## Appendix: Thickness gap under continuous nucleation

**Premises.** Consider a model of Ru deposition with a flat, initially bare SiO₂ non-growth area. The cycle number $n$ is continuous. The growth area gains $g$ per cycle and has thickness $H=gn$. Steady defect generation creates $J$ nuclei per area per cycle at random on uncovered oxide. Each grows as a hemisphere whose radius gains $g$ per cycle. The gap $\Delta$ is $H$ minus the mean film height on the oxide, far from pattern edges.

By the triangle inequality, a fictitious nucleus born on covered oxide stays inside an older hemisphere. Births can therefore be counted as a Poisson process over the whole plane.

**One-site model.** Observe a single substrate point. A nucleus born at cycle $m$ and distance $r$, once it covers the point, falls short of $H$ there by

$$\delta=H-\sqrt{(H-p)^2-2Hq},\qquad p=gm,\quad q=\frac{r^2}{2H}.$$

To first order, $\delta=p+q$. The one-site model adopts this sum over the whole quadrant $p,q\ge0$, and the local gap $D$ is the smallest $\delta$. The expected number of births per element is

$$J\,dm\,2\pi r\,dr=2\pi Jn\,dp\,dq.$$

Here $g$ cancels: faster growth shortens the birth interval $dp/g$ but enlarges the area $2\pi gn\,dq$ by the same factor.

The gap exceeds $d$ if the triangle $p+q\le d$, of area $d^2/2$, is empty. Hence $P(D>d)=e^{-\pi Jnd^2}$, and the mean is

$$\Delta_0=\int_0^\infty e^{-\pi Jnd^2}\,dd=\frac{1}{2\sqrt{Jn}}.$$

**Full hemispheres.** A nucleus of age $s$ exceeds height $z$ over an area $\pi(g^2s^2-z^2)$. Integrating over ages from $z/g$ to $n$, with $z=H-d$ and $0\le d<H$, gives

$$P(D>d)=\exp\left[-\pi Jnd^2\left(1-\frac{2d}{3H}\right)\right].$$

With $b=g\sqrt{\pi Jn^3}$, the limit $d\to H$ gives the uncovered fraction $e^{-b^2/3}$. Substituting $x=d\sqrt{\pi Jn}$ in the mean yields

$$\frac{\Delta}{\Delta_0}=\frac{2}{\sqrt\pi}\int_0^b\exp\left(-x^2+\frac{2x^3}{3b}\right)dx.$$

The integrand is bounded by $e^{-x^2/3}$, so dominated convergence gives $\Delta/\Delta_0\to1$ as $b\to\infty$. Expansion in $1/b$ gives

$$\frac{\Delta}{\Delta_0}=1+\frac{2}{3\sqrt\pi\,b}+O(b^{-2}).$$

Well after closure ($b\gg1$), the hemisphere gap thus approaches the one-site result, independent of $g$.

**Numbers.** Assume $J$ = 0.001 nm⁻² per cycle and either $g_1$ = 0.05 nm or $g_2$ = 0.1 nm per cycle. The results belong to this model, not to measured Ru films. Closure, defined as 1% uncovered area, occurs at 121 and 76 cycles, respectively.

The cycle number $n$ sets how much the growth rate matters, as the plot of the gap at fixed $J$ = 0.001 nm⁻² per cycle shows for $g_1$ = 0.05 nm and $g_2$ = 0.1 nm per cycle. While the oxide is mostly bare, the hemisphere gap follows $H=gn$; it then passes through a maximum before closure. After closure, both curves approach the one-site result $\Delta_0=1/(2\sqrt{Jn})$ from above, and the dependence on $g$ fades.

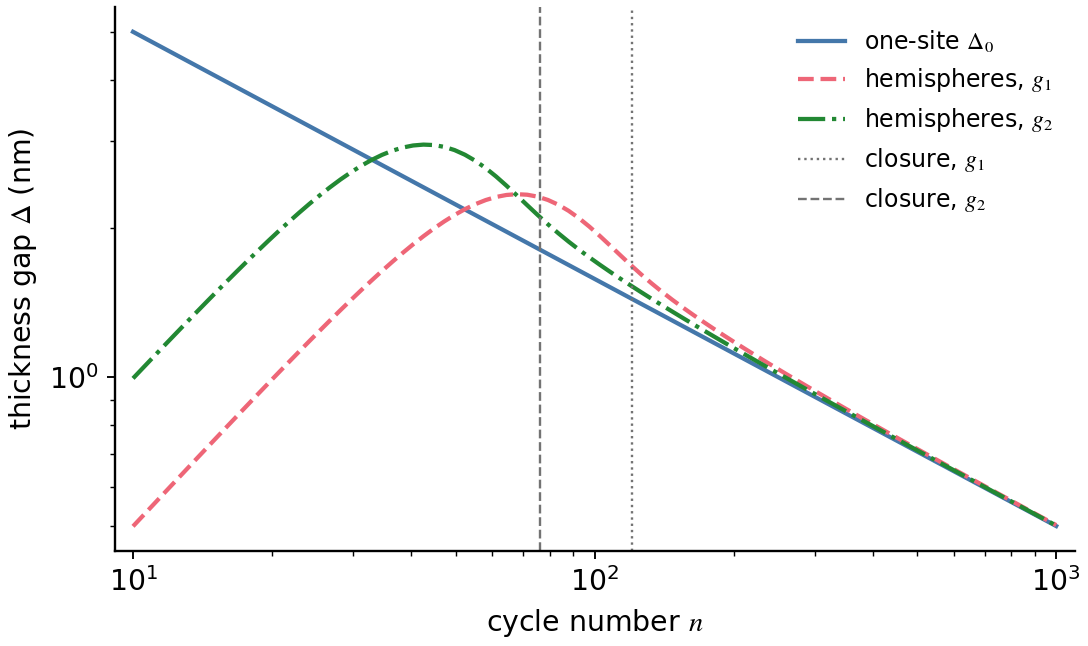

| $n$ | One-site $\Delta_0$ (nm) | Hemispheres, $g_1$ (nm) | Hemispheres, $g_2$ (nm) |
|---|---|---|---|
| 150 | 1.291 | 1.417 | 1.344 |
| 300 | 0.913 | 0.938 | 0.925 |
| 600 | 0.645 | 0.652 | 0.648 |

At 600 cycles, doubling $g$ raises $H$ from 30 to 60 nm but lowers the gap by just 0.47%.

Define the selectivity $S$ as the difference of the two mean thicknesses divided by their sum. For $b\gg1$,

$$S=\frac{\Delta}{2H-\Delta}\simeq\frac{1}{4g\sqrt J\,n^{3/2}}.$$

It decays faster than the $1/n$ of a constant thickness offset, because the gap itself fades as $n^{-1/2}$.